# Covalent valence bond spectra of butadiene and square cyclobutadiene

## Problem

Four π electrons occupy four $p_z$ orbitals, numbered 1 to 4 along the carbon skeleton. The premises of the valence bond (VB) model are:

- Each orbital holds one electron (covalent structures). The nuclei are fixed and the σ core is totally symmetric.
- The overlap between products with permuted orbitals is set to zero in the normalisation.
- The Hamiltonian retains the Coulomb integral $Q$ and the exchange integrals $\alpha_{ij}$ of bonded neighbours. Higher permutations are dropped.
- Each $\alpha_{ij}$ is a negative parameter, so that a singlet pair is bonding.

Write $\alpha_{12}=\alpha_{34}=-a$, $\alpha_{23}=-b$, $\alpha_{14}=-c$. The following values are assumed, and all numerical results belong to this model.

| Case | $a$ (eV) | $b$ (eV) | $c$ (eV) |
|---|---|---|---|
| I: *trans*-butadiene, equal bonds | 1.5 | 1.5 | 0 |
| II: *trans*-butadiene, alternating bonds | 1.8 | 1.2 | 0 |
| III: square cyclobutadiene | 1.5 | 1.5 | 1.5 |

In I and III the common exchange integral is called $\alpha$.

1. Find all covalent levels, and their $C_{2h}$ labels for butadiene.
2. Find the $1\,^1A_g\to2\,^1A_g$ gap of butadiene and the resonance energies of all three cases.
3. Describe the spin pairing in the two $^1A_g$ states.
4. Compare the ground state of the square with Hund's rule.

## Solution

### Spin Hamiltonian

A covalent state is the antisymmetrised product of the four orbitals and a spin function. In a matrix element, each permutation contributes its sign, an orbital integral and the same permutation of the spins. The identity gives $Q$. A transposition of neighbours gives $-\alpha_{ij}P_{ij}$, where $P_{ij}$ exchanges spins $i$ and $j$. Hence

$$H=Q-\sum_{\text{bonds}}\alpha_{ij}P_{ij}=Q+a(P_{12}+P_{34})+bP_{23}+cP_{14}.\tag{1}$$

A singlet pair has $P_{ij}=-1$ and contributes $\alpha_{ij}$; a triplet pair has $P_{ij}=+1$ and contributes $-\alpha_{ij}$. The 16 spin functions form two singlets, three triplets and one quintet.

### Singlets

With $s_{ij}=(\uparrow_i\downarrow_j-\downarrow_i\uparrow_j)/\sqrt2$, the two Rumer structures are

$$\Phi_1=s_{12}s_{34}=\tfrac12(\uparrow\downarrow\uparrow\downarrow+\downarrow\uparrow\downarrow\uparrow-\uparrow\downarrow\downarrow\uparrow-\downarrow\uparrow\uparrow\downarrow),$$

$$\Phi_2=s_{23}s_{41}=\tfrac12(\uparrow\downarrow\uparrow\downarrow+\downarrow\uparrow\downarrow\uparrow-\uparrow\uparrow\downarrow\downarrow-\downarrow\downarrow\uparrow\uparrow).$$

They are normalised, with $\langle\Phi_1|\Phi_2\rangle=\tfrac12$. In butadiene $\Phi_1$ is the Kekulé structure and $\Phi_2$ the long-bond structure. In the square both are Kekulé structures.

Exchanging the arrows gives

$$P_{12}\Phi_1=-\Phi_1,\qquad P_{12}\Phi_2=\Phi_2-\Phi_1,$$

$$P_{23}\Phi_1=\Phi_1-\Phi_2,\qquad P_{23}\Phi_2=-\Phi_2.$$

On these functions $P_{34}$ acts as $P_{12}$, and $P_{14}$ as $P_{23}$. With $d=b+c$, the singlet Hamiltonian is therefore $Q+2aP_{12}+dP_{23}$. For $\Psi=x_1\Phi_1+x_2\Phi_2$ the eigenvalue equation reads

$$M\mathbf x=(E-Q)\,\mathbf x,\qquad M=\begin{pmatrix}d-2a&-2a\\-d&2a-d\end{pmatrix}.$$

The trace of $M$ vanishes and its determinant is $-(2a-d)^2-2ad$, so

$$E_\pm=Q\pm R,\qquad R=\sqrt{4a^2-2ad+d^2},\qquad \left(\frac{x_2}{x_1}\right)_\pm=\frac{d-2a\mp R}{2a}.\tag{2}$$

The Kekulé structure alone has $\langle P_{12}\rangle=-1$ and $\langle P_{23}\rangle=\tfrac12$, so its energy is $E_K=Q-2a+d/2$. Define the resonance energy as the lowering below it:

$$E_{\rm res}=E_K-E_-=R-2a+\tfrac12d.\tag{3}$$

### Triplets and quintet

Let $f_k$ have spin $k$ down and the other three up. These four functions span $M_S=1$, which contains one component of each triplet and of the quintet. From (1),

$$(H-Q)f_1=(a+b)f_1+af_2+cf_4,$$

$$(H-Q)f_2=af_1+(a+c)f_2+bf_3,$$

and the other two equations follow by $k\to5-k$. The even combinations $(f_1+f_4,\ f_2+f_3)$ and the odd combinations $(f_1-f_4,\ f_2-f_3)$ give the blocks

$$\text{even: }\begin{pmatrix}a+d&a\\a&a+d\end{pmatrix},\qquad\text{odd: }\begin{pmatrix}a+b-c&a\\a&a-b+c\end{pmatrix}.$$

The sum of all four $f_k$ is symmetric under every exchange and belongs to the quintet. The other three eigenvectors are triplets:

$$E_{T_1,T_3}=Q+a\mp\sqrt{a^2+(b-c)^2},\qquad E_{T_2}=Q+d,\qquad E_{\rm quintet}=Q+2a+d.\tag{4}$$

### Symmetry in *trans*-butadiene

The twofold rotation sends orbital $k$ to orbital $5-k$. Inversion does the same and changes the sign of each $p_z$ orbital, which gives a factor $(-1)^4=1$. Restoring the orbital order takes two transpositions, an even permutation. Both operations thus act on the spin function as $P_{14}P_{23}$.

On the singlets $P_{14}P_{23}=P_{23}^2=1$. So $E_-$ is $1\,^1A_g$ and $E_+$ is $2\,^1A_g$, and the electric dipole transition between them is forbidden by parity. The odd block gives two $^3B_u$ states; the even block gives $^3A_g$ and $^5A_g$.

### Energies

**Case I.** Here $a=d=|\alpha|$, and (2) and (3) give

$$E=Q\pm\sqrt3\,\alpha,\qquad E_{\rm res}=\left(\sqrt3-\tfrac32\right)|\alpha|.$$

Since $\alpha<0$, the ground state is $Q+\sqrt3\,\alpha$. The gap is $2\sqrt3\,|\alpha|$ = 5.20 eV, and $E_{\rm res}$ = 0.232 $|\alpha|$ = 0.348 eV.

**Case II.** Here $d=b$, and

$R^2$ = 4(1.8 eV)² − 2(1.8 eV)(1.2 eV) + (1.2 eV)² = 10.08 eV².

Thus $R$ = 3.175 eV and the gap is $2R$ = 6.35 eV. The resonance energy is

$E_{\rm res}$ = 3.175 eV − 3.60 eV + 0.600 eV = 0.175 eV.

Relative to case I, the assumed alternation widens the gap and reduces the resonance energy.

**Case III.** Here $a=|\alpha|$, $d=2|\alpha|$ and $b=c$, so

$$E_{\rm singlets}=Q\pm2\alpha,\qquad E_{T_1}=Q,\qquad E_K=Q+\alpha,\qquad E_{\rm res}=|\alpha|.$$

The resonance energy is 1.50 eV. By (2), the lower singlet is proportional to $\Phi_1+\Phi_2$ and the upper to $\Phi_1-\Phi_2$.

The excitation energies $E-E_-$ follow from (2) and (4); $Q$ cancels within each case.

| Level | Label in I and II | I (eV) | II (eV) | III (eV) |
|---|---|---|---|---|
| $E_-$ | $1\,^1A_g$ | 0 | 0 | 0 |
| $T_1$ | $1\,^3B_u$ | 1.98 | 2.81 | 3 |
| $T_2$ | $1\,^3A_g$ | 4.10 | 4.37 | 6 |
| $E_+$ | $2\,^1A_g$ | 5.20 | 6.35 | 6 |
| $T_3$ | $2\,^3B_u$ | 6.22 | 7.14 | 6 |
| quintet | $1\,^5A_g$ | 7.10 | 7.97 | 9 |

### Pairing in the two $^1A_g$ states

Let $G$ be the overlap matrix of $\Phi_1,\Phi_2$, and normalise $\mathbf x^{\mathsf T}G\mathbf x=1$. The Chirgwin–Coulson weights are defined as $w_k=x_k(G\mathbf x)_k$. They are the diagonal elements of $\mathbf x(G\mathbf x)^{\mathsf T}$, the projector onto the eigenvector. Since $M^2=R^2$, this projector equals $\tfrac12(1\pm M/R)$, and

$$w_2^\pm=\frac12\left(1\pm\frac{2a-d}{R}\right),\qquad w_1^\pm=1-w_2^\pm.$$

The probability that spins $i$ and $j$ form a singlet is $p_{ij}=\tfrac12(1-\langle P_{ij}\rangle)$. The Hellmann–Feynman theorem gives $2\langle P_{12}\rangle=\partial E_\pm/\partial a$ and $\langle P_{23}\rangle=\partial E_\pm/\partial d$, so

$$p_{12}^\pm=\frac12\left(1\mp\frac{4a-d}{2R}\right),\qquad p_{23}^\pm=\frac12\left(1\mp\frac{d-a}{R}\right).$$

| State | Long-bond weight $w_2$ | Terminal bond $p_{12}$ | Central bond $p_{23}$ |
|---|---|---|---|
| I, $1\,^1A_g$ | 0.211 | 0.933 | 0.500 |
| I, $2\,^1A_g$ | 0.789 | 0.067 | 0.500 |
| II, $1\,^1A_g$ | 0.122 | 0.972 | 0.406 |
| II, $2\,^1A_g$ | 0.878 | 0.028 | 0.594 |

The Kekulé structure dominates $1\,^1A_g$ and the long-bond structure dominates $2\,^1A_g$. Singlet pairing is stronger in the terminal bonds in the ground state, and stronger in the central bond in the excited state.

Because $P_{12}=P_{34}$ on the singlets, $1-p_{12}$ is the probability that both terminal bonds are triplets. For $2\,^1A_g$ it is 0.933 in case I and 0.972 in case II. This state is mainly two local triplets coupled to a singlet. In the limit $b=c=0$, equations (2) and (4) put it $4a$ above the ground state, twice the triplet energy $2a$.

### The square and Hund's rule

The Hückel levels of the square, with site energy $\varepsilon$ and resonance integral $\beta<0$, are $\varepsilon+2\beta\cos(k\pi/2)$ for $k=0,1,2,3$. Two electrons fill $\varepsilon+2\beta$ and two enter the degenerate pair at $\varepsilon$. Hund's first rule applied to this configuration predicts a triplet.

In the VB model, insert $P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$ (spins in units of $\hbar$) into (1). The four bonds sum to $2+2(\mathbf s_1+\mathbf s_3)\cdot(\mathbf s_2+\mathbf s_4)$, which gives

$$E=Q+|\alpha|\left[2+S(S+1)-S_{13}(S_{13}+1)-S_{24}(S_{24}+1)\right].$$

Here $S$ is the total spin, and $S_{13}$ and $S_{24}$ are the spins of the two diagonals. The minimum, $Q-2|\alpha|$, has $S_{13}=S_{24}=1$ coupled to $S=0$. Recoupling the same two triplets to $S=1$ gives $Q$, in agreement with (4).

The covalent ground state of the square is therefore a **singlet**, against Hund's rule, and lies $2|\alpha|$ = 3 eV below the lowest triplet.

Does a triplet approach the ground state as the chain is closed into a ring? The plot shows the three lowest excitation energies from (2) and (4) at $a=b$ = 1.5 eV, as $c$ grows from zero (case I) to $c=a$ (case III). The triplet $T_1$ instead moves steadily away from the singlet ground state, from 1.98 eV to 3 eV, while $T_2$ and the upper singlet $E_+$ rise to meet at 6 eV in the square.

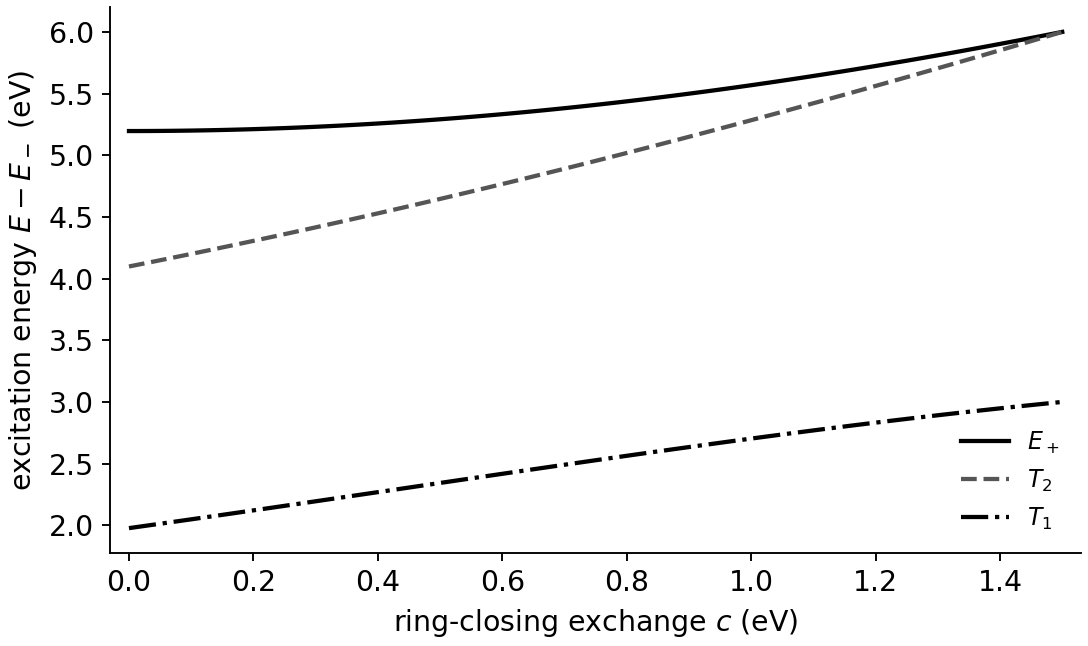

